Dear Marta,

In the model below, the local slope of an Arrhenius plot for InSb in a chlorine plasma equals the desorption energy multiplied by the fraction of the surface that is covered with finished product. The problem derives this and recovers the desorption energy from two etch rates.

## Problem

A model InSb surface is etched in a chlorine plasma with a fixed radical flux. Thermal desorption is the one removal path, and the surface is in a steady state.

Given data:

- chlorine radical flux Γ = 10¹⁸ cm⁻² s⁻¹, the same at every temperature
- etch rate R₁ = 1.5 nm/s at surface temperature T₁ = 400 K
- etch rate R₂ = 6.5 nm/s at surface temperature T₂ = 440 K

Assumed parameters of the model:

- reaction probability of a radical on an open site, s = 0.1, independent of temperature
- chlorine atoms used per InSb formula unit, ν = 6, as for one InCl₃ and one SbCl₃
- density of formula units in the solid, n = 1.5 × 10²² cm⁻³

**(a)** Derive the etch rate and its local apparent activation energy.
**(b)** Find the supply limit and the desorption energy $E_d$.
**(c)** Find the apparent energy at T₁, T₂ and T₃ = 480 K, and compare it with the slope of the straight line through the two readings.
**(d)** At what temperature is the apparent energy half of $E_d$?

## Solution

### (a) Rate and slope

Let $\sigma$ be the number of surface sites per area and $\theta$ the fraction of them that carry a complete product unit, meaning one In, one Sb and $\nu$ chlorine atoms. All other sites, bare or partly chlorinated, count as open. A radical that hits an open site reacts with probability $s$; one that hits a complete unit returns to the gas. A complete unit desorbs as a whole with the rate constant

$$k_d = k_0\,e^{-E_d/k_BT},$$

where $k_0$ and $E_d$ depend on neither temperature nor coverage, and it leaves an open site behind.

In the steady state the chlorine taken up equals the chlorine carried away:

$$s\Gamma(1-\theta)=\nu\,\sigma k_d\,\theta .$$

Each desorbing unit removes one formula unit of solid, so $nR=\sigma k_d\theta$. With the two limiting rates

$$R_s=\frac{s\Gamma}{\nu n},\qquad R_d(T)=\frac{\sigma k_0}{n}\,e^{-E_d/k_BT},$$

the rate can be written in two ways:

$$R=R_s(1-\theta)=R_d\,\theta .$$

Hence $R/R_s+R/R_d=(1-\theta)+\theta=1$, or

$$\frac1R=\frac1{R_s}+\frac1{R_d(T)} .$$

I define the local apparent energy by $E_{\rm app}=-\,d\ln R/d\beta$ with $\beta=1/k_BT$. Since $R_s$ is constant and $dR_d/d\beta=-E_dR_d$, differentiating the last equation gives

$$-\frac{1}{R^2}\frac{dR}{d\beta}=\frac{E_d}{R_d}.$$

Multiplying by $R$ and using $R/R_d=1-R/R_s$ yields

$$\boxed{E_{\rm app}=E_d\left(1-\frac{R}{R_s}\right)=\theta\,E_d}$$

On cooling, $R_d/R_s\to0$ and $E_{\rm app}\to E_d$. On heating, $R_d$ grows, $\theta$ falls, and $E_{\rm app}$ falls with it. It tends to zero in the limit $R_d/R_s\to\infty$, where $R$ approaches $R_s$ from below. At any finite $R_d$ the rate stays below $R_s$ and the slope stays positive.

### (b) Supply limit and desorption energy

The supply limit is

R_s = (0.1 × 10¹⁸ cm⁻² s⁻¹) / (6 × 1.5 × 10²² cm⁻³) = 1.11 × 10⁻⁶ cm/s = 11.1 nm/s.

Both readings lie below it, as the model requires. Removing the supply term from each reading, $R_d=(1/R-1/R_s)^{-1}$, gives

- R_d(T₁) = 1.73 nm/s
- R_d(T₂) = 15.7 nm/s

These corrected rates follow a pure Arrhenius law, so

$$E_d=\frac{k_B\,\ln\!\left[R_d(T_2)/R_d(T_1)\right]}{1/T_1-1/T_2}.$$

With k_B = 8.6173 × 10⁻⁵ eV/K, the logarithm equal to 2.20 and the denominator equal to 2.27 × 10⁻⁴ K⁻¹, the result is **E_d = 0.834 eV**. It rests on the assumed s, ν and n through R_s, and is therefore a value of the model.

### (c) Local slopes and the two-point slope

For T₃, the Arrhenius law gives R_d(T₃) = 98.0 nm/s, and the series formula then gives R(T₃) = 9.98 nm/s. The last column is the relative change of rate per kelvin, $d\ln R/dT=E_{\rm app}/(k_BT^2)$.

| T (K) | R (nm/s) | R/R_s | E_app (eV) | Change of R (% per K) |
|---|---|---|---|---|
| 400 | 1.5 | 0.135 | 0.722 | 5.24 |
| 440 | 6.5 | 0.585 | 0.346 | 2.08 |
| 480 | 9.98 | 0.898 | 0.0850 | 0.428 |

The straight line through the two raw readings has the slope

$$E_{12}=\frac{k_B\ln(R_2/R_1)}{1/T_1-1/T_2},$$

which is 0.556 eV. By the definition of $E_{\rm app}$, this is the average of the local slope over $1/T$ between the two temperatures. It lies between the two local values and below $E_d$.

Taking $E_{12}$ for a true barrier has a visible consequence. Extrapolated from T₂ to T₃ with this slope, the rate would be 22.1 nm/s. That exceeds R_s, so the radical flux could not supply the chlorine for it.

The extrapolation from T₂ to T₃ is shown here on an Arrhenius plot, with Γ = 10¹⁸ cm⁻² s⁻¹, s = 0.1, ν = 6 and n = 1.5 × 10²² cm⁻³ held fixed. Towards higher temperature, on the left, the straight line through the readings crosses R_s before it reaches T₃, while the model rate bends over and stays below R_s. Towards lower temperature the model rate approaches the desorption limit $R_d$, whose slope gives the full $E_d$.

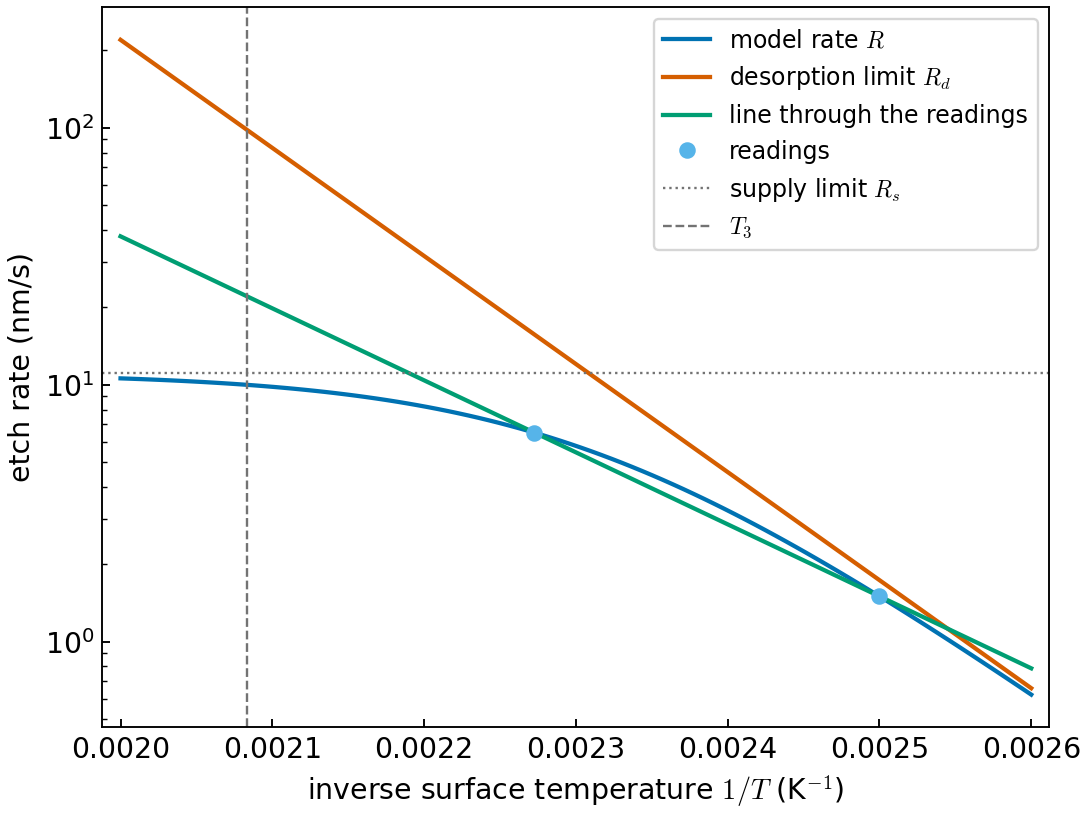

### (d) The midpoint

The condition $E_{\rm app}=E_d/2$ means $\theta=1/2$, hence $R_d=R_s$ and $R=R_s/2$. The Arrhenius law for $R_d$, referred to T₁, gives

$$\frac1{T_{1/2}}=\frac1{T_1}-\frac{k_B}{E_d}\ln\frac{R_s}{R_d(T_1)} .$$

The midpoint is at **433.2 K**, where the etch rate is 5.56 nm/s.

## A check you can make with the flux

You can test the result without knowing s, ν or n. Change Γ slightly at fixed surface temperature, with s and $k_d$ unchanged, and measure the reaction order $m=d\ln R/d\ln\Gamma$. Because $R_s\propto\Gamma$ and $R_d$ does not depend on Γ, the series formula gives

$$m=\frac{R}{R_s},\qquad\text{so}\qquad E_d=\frac{E_{\rm app}}{1-m}.$$

At T₂ the model predicts m = 0.585. Dividing the local slope of 0.346 eV by 1 − m returns the desorption energy of 0.834 eV. If the model's premises hold, the same quotient must come out at every temperature, even though the slope and the order both change.